# Why does a thin film's resistivity rise faster with temperature than the bulk resistivity, when its surfaces do not change?

I am modelling a gold wiring film, 25 nm thick and near 8 K, as a free-electron metal with an assumed bulk mean free path $\lambda$ of 2.5 µm. Both surfaces scatter diffusely (specularity $p=0$). Matthiessen's rule would have me write

$$\rho_{\rm film}(T)=\rho_0(T)+\rho_s(d),$$

where $\rho_0$ is the bulk resistivity and $\rho_s$ is a surface term fixed by the thickness $d$. That gives $d\rho_{\rm film}/dT=d\rho_0/dT$. But when I differentiate the solution of the Boltzmann equation numerically, the film's slope comes out several times the bulk slope.

Can this be derived analytically? How does the ratio of the two slopes depend on $d/\lambda$, and does it level off as the metal is made cleaner?

---

## Answer

Within your model the ratio does not level off. For $p=0$, $d\ll\lambda$ and a fixed product $\rho_0\lambda$,

$$\frac{d\rho_{\rm film}}{d\rho_0}\simeq\frac{4\lambda}{3d\,\left[\ln(\lambda/d)+1-\gamma\right]^2},$$

where $\gamma$ = 0.5772 is Euler's constant. This grows without bound as $d/\lambda\to0$, whereas Matthiessen's rule requires the value 1. The derivation below gives the film resistivity for any thickness, then its thin-film form with a bounded remainder, and then the slope.

### 1. Premises

1. The film fills $0<z<d$ and is unbounded in $x$ and $y$. A weak, steady, uniform electric field $\mathcal E$ points along $x$. There is no magnetic field, and the response is taken to first order in $\mathcal E$.
2. The carriers have charge $-e$, density $n$ and an isotropic parabolic band of mass $m$. They are degenerate, $k_BT\ll\varepsilon_F$, so the energy derivative of the Fermi function $f_0$ is replaced by $f_0'=-\delta(\varepsilon-\varepsilon_F)$.
3. The carriers obey the semiclassical Boltzmann equation. Their velocity normal to the film is a continuous variable down to zero, with no quantisation into subbands.
4. All scattering inside the metal, by defects and by phonons, is described by one relaxation time $\tau(T)$, the same for every direction and position and the same as in the bulk. The mean free path is $\lambda=v_F\tau$, with $v_F$ the Fermi velocity.
5. Both surfaces are fully diffuse: the electrons leaving a surface have the equilibrium distribution. This is the meaning of $p=0$.
6. The quantities $n$, $m$ and $d$ do not depend on temperature, so $T$ enters through $\tau$ alone.

Throughout, $\kappa=d/\lambda$, and $\rho_{\rm film}$ is the field divided by the current density averaged over the thickness.

### 2. The distribution function

Write the distribution as $f=f_0+f_1$, with $f_1$ of first order in the field. The steady Boltzmann equation is

$$v_z\frac{\partial f}{\partial z}-\frac{e\mathcal E}{\hbar}\frac{\partial f}{\partial k_x}=-\frac{f_1}{\tau}.$$

The equilibrium part does not depend on $z$. In the force term, $f$ may be replaced by $f_0$ to first order, and $\partial f_0/\partial k_x=\hbar v_xf_0'$. Hence

$$v_z\frac{\partial f_1}{\partial z}+\frac{f_1}{\tau}=e\mathcal E v_xf_0'.\tag{1}$$

For each velocity this is a linear first-order equation in $z$. Its solution is the constant $e\mathcal E\tau v_xf_0'$ plus a multiple of $e^{-z/(\tau v_z)}$. Premise 5 fixes that multiple: $f_1=0$ at $z=0$ for $v_z>0$, and $f_1=0$ at $z=d$ for $v_z<0$. On the Fermi surface put $v_z=v_F\mu$, where $\mu$ is the cosine of the angle to the film normal. Then

$$f_1=e\mathcal E\tau v_xf_0'\left(1-e^{-\ell/\lambda}\right),\qquad \ell=\begin{cases}z/\mu,&\mu>0,\\ (d-z)/|\mu|,&\mu<0.\end{cases}\tag{2}$$

The length $\ell$ is the distance back to the surface along the electron's line of flight. Because $f_1$ is odd in $v_x$, it carries neither charge density nor current along $z$. The solution therefore conserves particles at the walls and is consistent with a uniform field.

### 3. The resistivity at any thickness

Counting both spin states, the current density is

$$j(z)=-e\int\frac{2\,d^3k}{(2\pi)^3}\,v_xf_1.$$

The delta function in $f_0'$ turns this into an average over the Fermi sphere, multiplied by the density of states there. Since $n\propto\varepsilon_F^{3/2}$, that density of states is $3n/(2\varepsilon_F)=3n/(mv_F^2)$. With $v_x^2=v_F^2(1-\mu^2)\cos^2\varphi$, where $\varphi$ is the azimuth,

$$j(z)=\frac{3ne^2\tau\mathcal E}{m}\int_0^{2\pi}\frac{\cos^2\varphi\,d\varphi}{4\pi}\int_{-1}^{1}(1-\mu^2)\left(1-e^{-\ell/\lambda}\right)d\mu.$$

The azimuthal integral is $1/4$. Folding negative $\mu$ onto positive $\mu$ and writing $\rho_0=m/(ne^2\tau)$ gives

$$j(z)=\frac{3\mathcal E}{4\rho_0}\int_0^1(1-\mu^2)\left[2-e^{-z/(\lambda\mu)}-e^{-(d-z)/(\lambda\mu)}\right]d\mu.\tag{3}$$

Without the exponentials, (3) reduces to $j=\mathcal E/\rho_0$, which identifies $\rho_0$ as the bulk resistivity.

Each exponential has the same average over the thickness, namely $(\mu/\kappa)(1-e^{-\kappa/\mu})$. Averaging (3) therefore gives the Fuchs formula for diffuse surfaces:

$$\frac{\rho_0}{\rho_{\rm film}}=F(\kappa)=\frac32\int_0^1(1-\mu^2)\,b\!\left(\frac{\kappa}{\mu}\right)d\mu,\qquad b(x)=1-\frac{1-e^{-x}}{x}.\tag{4}$$

For $x>0$ we have $0<1-e^{-x}<x$, so $0<b<1$ and $0<F<1$. The film is thus more resistive than the bulk at every finite $\kappa$.

To evaluate (4), introduce the exponential integrals

$$E_q(\kappa)=\int_1^\infty\frac{e^{-\kappa t}}{t^q}\,dt=\int_0^1\mu^{q-2}e^{-\kappa/\mu}\,d\mu,$$

whose two forms are related by $t=1/\mu$. The first form shows that $E_q'=-E_{q-1}$, and that $E_q(0)=1/(q-1)$ for $q>1$. Using $\int_0^1(1-\mu^2)\,d\mu=2/3$ and $\int_0^1\mu(1-\mu^2)\,d\mu=1/4$ in (4), we obtain

$$H(\kappa)\equiv\kappa F(\kappa)=\kappa-\frac38+\frac32\left[E_3(\kappa)-E_5(\kappa)\right].\tag{5}$$

### 4. What stays fixed when the temperature changes

The relaxation time cancels from the product of bulk resistivity and mean free path:

$$A\equiv\rho_0\lambda=\frac{mv_F}{ne^2}=\frac{\hbar k_F}{ne^2},\qquad k_F=(3\pi^2n)^{1/3}.\tag{6}$$

By premise 6, $A$ is independent of temperature. A rise in $\rho_0$ therefore shortens $\lambda$ and raises $\kappa$ in proportion to $\rho_0$. Both resistivities can be written as the constant $A/d$ times a function of $\kappa$:

$$\rho_0=\frac Ad\,\kappa,\qquad \rho_{\rm film}=\frac Ad\,G(\kappa),\qquad G(\kappa)=\frac{\kappa}{F(\kappa)}=\frac{\kappa^2}{H(\kappa)}.\tag{7}$$

The chain rule then gives

$$\frac{d\rho_{\rm film}}{dT}=S\,\frac{d\rho_0}{dT},\qquad S\equiv\left(\frac{d\rho_{\rm film}}{d\rho_0}\right)_{A,\,d}=G'(\kappa)=\frac{2\kappa H-\kappa^2H'}{H^2}.\tag{8}$$

The ratio $S$ of the two thermal slopes is a function of $\kappa$ alone, whatever the form of $\tau(T)$. The derivatives of $H$ follow from (5) and $E_q'=-E_{q-1}$:

$$H'=1-\frac32\left(E_2-E_4\right),\qquad H''=\frac32\left(E_1-E_3\right).\tag{9}$$

Equations (5), (8) and (9) give $S$ at any thickness.

### 5. The thin-film form, with a bounded remainder

To differentiate an asymptotic formula we need a bound on the derivative of its remainder as well as on the remainder itself. Both bounds come from building $H$ out of its second derivative.

Inserting $E_q(0)=1/(q-1)$ into (5) and (9) gives

$$H(0)=-\frac38+\frac32\left(\frac12-\frac14\right)=0,\qquad H'(0)=1-\frac32\left(1-\frac13\right)=0.$$

Integrating $H''$ twice from zero, and substituting $s=\kappa u$, we therefore have

$$H(\kappa)=\int_0^\kappa(\kappa-s)H''(s)\,ds=\kappa^2\int_0^1(1-u)\,H''(\kappa u)\,du.\tag{10}$$

For the two terms of $H''$ use

$$E_1(\kappa)=-\gamma-\ln\kappa+\int_0^\kappa\frac{1-e^{-s}}{s}\,ds,\qquad E_3(\kappa)=\frac12-\int_0^\kappa E_2(s)\,ds.$$

The first is the standard representation of $E_1$ for $\kappa>0$, through which Euler's constant enters. The second is the integral of $E_3'=-E_2$. Together they give

$$H''(\kappa)=\frac32\left[-\ln\kappa-\gamma-\frac12+r(\kappa)\right],\qquad r(\kappa)=\int_0^\kappa\left[\frac{1-e^{-s}}{s}+E_2(s)\right]ds.\tag{11}$$

The singularity of $H''$ at zero is logarithmic, so the integral (10) converges. For $s>0$ each of the two terms in the integrand of $r$ lies between 0 and 1. Consequently

$$0<r'(\kappa)<2,\qquad 0<r(\kappa)<2\kappa.$$

Now put (11) into (10). The required integrals are $\int_0^1(1-u)\,du=1/2$ and $\int_0^1(1-u)\ln u\,du=-3/4$, so

$$H=\frac32\kappa^2\left[\frac12\left(-\ln\kappa-\gamma-\frac12\right)+\frac34+\int_0^1(1-u)\,r(\kappa u)\,du\right].$$

Collecting the constants,

$$H=\frac34\kappa^2\,(L+\eta),\qquad L=\ln\frac1\kappa+1-\gamma,\qquad \eta=2\int_0^1(1-u)\,r(\kappa u)\,du.\tag{12}$$

The derivative of the remainder is $\eta'=2\int_0^1u(1-u)\,r'(\kappa u)\,du$. Since $\int_0^1u(1-u)\,du=1/6$, the bounds on $r$ and $r'$ become

$$0<\eta<\frac{2\kappa}{3},\qquad 0<\eta'<\frac23.\tag{13}$$

Equations (7) and (12) now give the resistivity,

$$\rho_{\rm film}=\frac{4A}{3d\,(L+\eta)}\simeq\frac{4\rho_0\lambda}{3d\left[\ln(\lambda/d)+1-\gamma\right]},\tag{14}$$

where the last form holds for $\kappa\ll1$, because there $\eta\to0$ while $L\to\infty$.

### 6. The slope

From (7) and (12), $G=4/[3(L+\eta)]$. With $L'=-1/\kappa$, its derivative is

$$S=\frac{4}{3\kappa}\,\frac{1-\kappa\eta'}{(L+\eta)^2}.\tag{15}$$

Dropping $\eta$ and $\kappa\eta'$ gives the thin-film result:

$$\boxed{\,S\simeq S_{\rm thin}=\frac{4}{3\kappa L^2}=\frac{4\lambda}{3d\left[\ln(\lambda/d)+1-\gamma\right]^2}\,}\tag{16}$$

Its error follows from (13). For $0<\kappa<1$ the quantity $L$ is positive, and $S/S_{\rm thin}=(1-\kappa\eta')/(1+\eta/L)^2$, so

$$\frac{1-2\kappa/3}{\left[1+2\kappa/(3L)\right]^2}<\frac{S}{S_{\rm thin}}<1.\tag{17}$$

Thus (16) lies above the true slope of the model, with a relative error that vanishes at least in proportion to $\kappa$.

To find the limit, put $\kappa=e^{-y}$. Then $\kappa L^2=e^{-y}(y+1-\gamma)^2$, which tends to zero as $y\to\infty$, so $S_{\rm thin}\to\infty$. The lower bound in (17) tends to 1, and therefore **$S$ itself grows without bound as $d/\lambda\to0$**, under premises 1 to 6.

The slope ratio climbs with no plateau as $\kappa$ falls, starting close to Matthiessen's value 1 at $\kappa=1$. The plot shows $S$ at fixed $A$ and $d$ on logarithmic axes, from the full result (8) and from the thin-film formula (16). The two curves nearly coincide at your film's $\kappa$ = 0.0100 and below, while (16) turns upward and fails as $\kappa$ approaches 1.

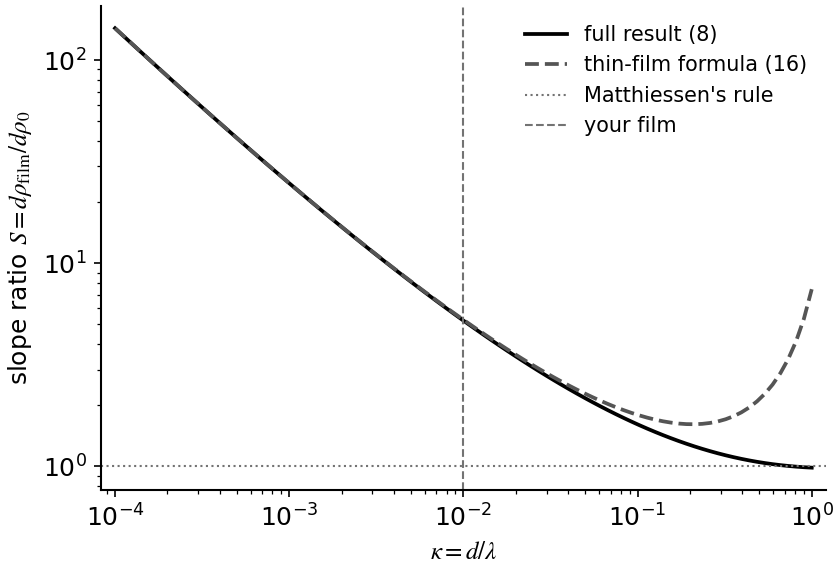

### 7. Consequences

**Matthiessen's rule is violated.** By (8), the excess resistivity $\rho_{\rm film}-\rho_0$ changes with temperature at the rate $(S-1)\,d\rho_0/dT$. Wherever $S\ne1$ and the bulk resistivity varies, the excess depends on temperature although the boundary condition does not.

No choice of $\rho_s(d)$ can repair the rule. At fixed $d$ and $A$, equation (14) shows that $\rho_{\rm film}\to0$ as $\rho_0\to0$, which would force $\rho_s=0$. But (4) shows that $\rho_{\rm film}>\rho_0$ at every finite $\lambda$, which would require $\rho_s>0$.

**The rule is recovered in thick films.** From its definition, $E_q(\kappa)\le e^{-\kappa}/\kappa$ for $q\ge0$. For $\kappa\gg1$, up to exponentially small terms, (5) and (9) therefore reduce to $H=\kappa-3/8$ and $H'=1$. Then

$$G\simeq\frac{\kappa^2}{\kappa-3/8}=\kappa+\frac38+O(1/\kappa),\qquad S\simeq1-\frac{9}{(8\kappa-3)^2}.$$

In this limit $S\to1$ and $\rho_{\rm film}\simeq\rho_0+\frac38\,\frac Ad$, which is your formula with $\rho_s=\frac38\,\frac Ad$.

**The amplification comes from electrons flying nearly parallel to the surfaces.** Equation (4) adds the conductivities of the different directions of flight. For $\mu\gg\kappa$ the path across the film, $d/\mu$, is much shorter than $\lambda$, and $b\simeq\kappa/(2\mu)$. For $\mu\ll\kappa$ that path is much longer than $\lambda$, and $b\simeq1$. The directions with $\kappa\ll\mu\ll1$ therefore contribute to $1/\rho_{\rm film}=\lambda F/A$ the amount

$$\frac{3d}{4A}\int\frac{d\mu}{\mu}.$$

The integrand does not contain $\lambda$. The mean free path sets the lower limit, $\mu\sim d/\lambda$, and this produces the term $\ln(\lambda/d)$ in (14). A change in bulk resistivity moves that limit and changes $L$ by $-d\rho_0/\rho_0$. The film thus responds to the *fractional* change of $\rho_0$, and a given absolute change is a larger fraction in a cleaner metal.

**The relative temperature coefficient is reduced.** Multiplying (15) by $F=(3\kappa/4)(L+\eta)$ gives

$$\frac{d\ln\rho_{\rm film}}{d\ln\rho_0}=SF=\frac{1-\kappa\eta'}{L+\eta}\simeq\frac1L.\tag{18}$$

This tends to zero as $\kappa\to0$. The absolute slope is amplified because the ratio $\rho_{\rm film}/\rho_0\simeq4/(3\kappa L)$ grows faster than $1/L$ falls.

**Cooling a given sample leaves $S$ finite.** If $\rho_0$ tends to a residual value $\rho_r>0$ as $T\to0$, then $\kappa$ tends to $\kappa_r=\rho_rd/A>0$, and $S$ tends to the finite number $G'(\kappa_r)$. At fixed thickness, the divergence of (16) requires the residual resistivity to vanish as well.

### 8. Numbers for your film

Take $d$ = 25 nm and, at $T_1$ = 8 K, your assumed $\lambda$ = 2.5 µm. For the model metal, take the free-electron mass and an assumed density $n$ = 6 × 10²⁸ m⁻³. For the temperature dependence, assume a residual term plus a fifth-power term,

$$\rho_0(T)=\rho_0(T_1)\left[1-w+w\,(T/T_1)^5\right],$$

with an assumed thermal share $w$ = 0.1 at $T_1$. All the results below belong to this model and are not measured properties of gold. The value of $S$ at $T_1$ depends on $d/\lambda$ alone, so it is unaffected by the choices of $n$ and $w$.

The Fermi energy $\hbar^2k_F^2/(2m)$ is 5.59 eV. Hence $k_BT_1/\varepsilon_F$ = 1.2 × 10⁻⁴, in agreement with premise 2. At $T_1$ the formulas give:

| Quantity | Equation | Value |
|---|---|---|
| $\kappa=d/\lambda$ | definition | 0.0100 |
| $A=\rho_0\lambda$ | (6) | 8.29 × 10⁻¹⁶ Ω m² |
| $\rho_0$ | (7) | 3.32 × 10⁻¹⁰ Ω m |
| $\rho_{\rm film}$ | (5), (7) | 8.78 × 10⁻⁹ Ω m |
| $L$ | (12) | 5.028 |
| $S_{\rm thin}$ | (16) | 5.2742 |
| $S$ | (5), (8), (9) | 5.2258 |
| lower bound on $S$ | (17) | 5.2252 |

The slope $S$ lies between the two bounds, and the thin-film formula exceeds it by 0.93 %.

The bulk slope at $T_1$ is $5w\rho_0(T_1)/T_1$ = 2.07 × 10⁻¹¹ Ω m/K, and Matthiessen's rule would assign this same slope to the film. Equation (8) gives instead

$d\rho_{\rm film}/dT$ = 1.08 × 10⁻¹⁰ Ω m/K.

The relative coefficient $d\ln\rho/dT$ goes the other way, as (18) requires: it is 0.0625 K⁻¹ for the bulk and 0.0123 K⁻¹ for the film. On cooling towards zero temperature, $\kappa$ falls to $\kappa_r=(1-w)\,d/\lambda(T_1)$ = 0.00900, where $S$ = 5.58.

At 8 K the model film is thus 26.5 times as resistive as the bulk metal, and its resistivity rises **5.23 times as fast** with temperature.